SOLUTION KEY: DISSOCIATIVE DIFFUSION OF GOLD IN TIN

Premises. Gold sits on lattice sites (immobile) or in interstices (diffusivity D_i), and exchanges with vacancies (D_v) by Au_s ⇌ Au_i + vacancy, in local equilibrium. All c are fractions per lattice site. A tin layer of thickness L has both faces held at the equilibrium values I, V, S of c_i, c_v, c_s, so c_i c_v/c_s = IV/S. Diffusion is one-dimensional with constant coefficients. Internal sources supply vacancies at the rate k(V − c_v).

(a) The two limits

Vacancies at equilibrium: c_v = V gives c_i/c_s = I/S. The gold balance ∂(c_i + c_s)/∂t = D_i ∂²c_i/∂x² becomes a diffusion equation with
D_I = D_i I/(I + S).

Fast interstitial supply, k = 0: c_i = I gives c_v/c_s = V/S. Each gold atom entering a site uses one vacancy, so ∂(c_v + c_s)/∂t = D_v ∂²c_v/∂x², and
D_V = D_v V/(V + S).

(b) Dimensional analysis

Let a small deviation decay as sin(qx) exp(−λt), with q = π/L. A common factor in I, V and S cancels from the balances, so
λ/(D_i q²) = F(D_v/D_i, k/(D_i q²), I/S, V/S).

(c) Between the limits

Put c_i = I(1 + u), c_v = V(1 + w). To first order c_s = S(1 + u + w), and the balances give
[D_i I q² − λ(I + S)] u = λS w
[(D_v q² + k)V − λ(V + S)] w = λS u.
Define λ_i = D_I q², λ_v = (D_v q² + k)V/(V + S), θ = S²/[(I + S)(V + S)]. Then
(λ_i − λ)(λ_v − λ) = θλ²,
whose smaller root is
λ = 2λ_i λ_v / {λ_i + λ_v + √[(λ_i − λ_v)² + 4θλ_i λ_v]}.

λ_v ≪ λ_i: λ = λ_v(1 − θλ_v/λ_i + …)
λ_i ≪ λ_v: λ = λ_i(1 − θλ_i/λ_v + …)
Crossover λ_i = λ_v: λ = λ_i/(1 + √θ).

(d) Regimes of each parameter

k, for D_I > D_V: λ_v = D_V q²(1 + k/k₁), with k₁ = D_v q². Vacancy diffusion dominates λ_v for k ≪ k₁, internal sources for k ≫ k₁. Interstitials take over at k* = k₁(D_I/D_V − 1).
L, at fixed k > 0: the same crossovers lie at L₁ = π√(D_v/k) and L* = L₁√(D_I/D_V − 1). Thin layers are limited by vacancy diffusion, thick ones by interstitials.
D_i: small values give λ_i, large ones λ_v; crossover at D_i = λ_v(I + S)/(q²I).
D_v: small values leave λ_v = kV/(V + S) × (1 + D_v q²/k); large ones give λ = λ_i. Crossover λ_i = λ_v at D_v = D_I(V + S)/V − k/q², if positive.
I, S: D_I = D_i(I/S)(1 − I/S + …) for I ≪ S, and D_i(1 − S/I + …) for I ≫ S; crossover I = S. Replacing I by V and D_i by D_v gives D_V.

(e) Numbers at 150 °C

Take L = 50 µm. Assumed model values: D_i = 10⁻⁹ m²/s, D_v = 10⁻¹⁰ m²/s, I = 10⁻⁵, S = 10⁻⁴, and vacancy formation free energy g = 0.5 eV, so V = exp(−g/k_BT) = 1.11 × 10⁻⁶. These results belong to the model.

D_I = 9.09 × 10⁻¹¹ m²/s; D_V = 1.10 × 10⁻¹² m²/s; θ = 0.899
λ_i = 0.359 s⁻¹; k₁ = 0.395 s⁻¹; k* = 32.3 s⁻¹

Three assumed source rates, one per regime, with D_eff = λ/q²:

k = 0.01 s⁻¹: expansion λ = 0.00439 s⁻¹, root λ = 0.00439 s⁻¹, D_eff = 1.11 × 10⁻¹² m²/s
k = 3 s⁻¹: expansion λ = 0.0338 s⁻¹, root λ = 0.0340 s⁻¹, D_eff = 8.62 × 10⁻¹² m²/s
k = 1000 s⁻¹: expansion λ = 0.348 s⁻¹, root λ = 0.349 s⁻¹, D_eff = 8.83 × 10⁻¹¹ m²/s

For the middle rate, L₁ = 18.1 µm and L* = 164 µm. The layer lies between them: internal vacancy sources set its relaxation rate.

How does the decay rate λ pass from one limit to the other as the internal sources grow stronger? The plot shows the root λ against k, with λ_v and λ_i, for L = 50 µm at 150 °C and the other model values unchanged. Well below k*, λ follows λ_v, which is nearly flat for k ≪ k₁ and rises beyond it; around k* it bends over and then levels off towards λ_i.

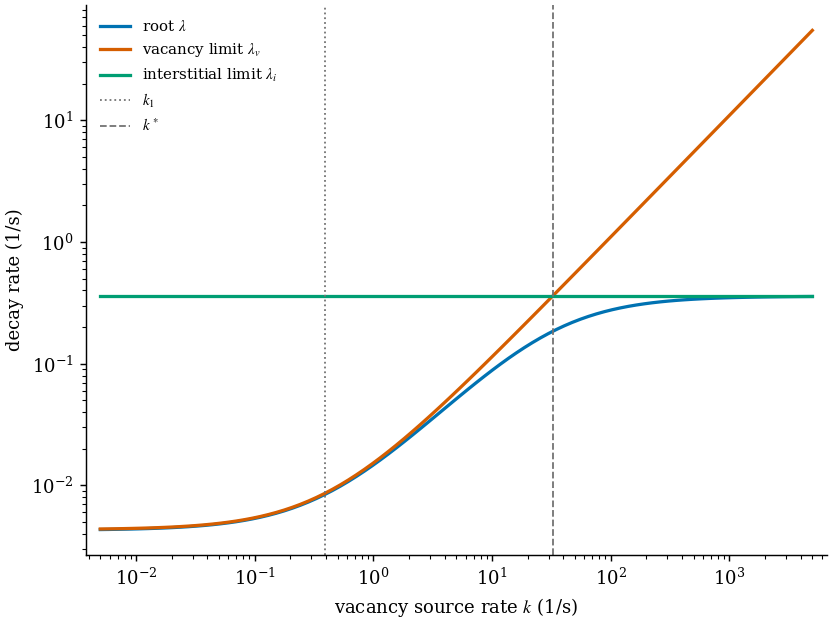

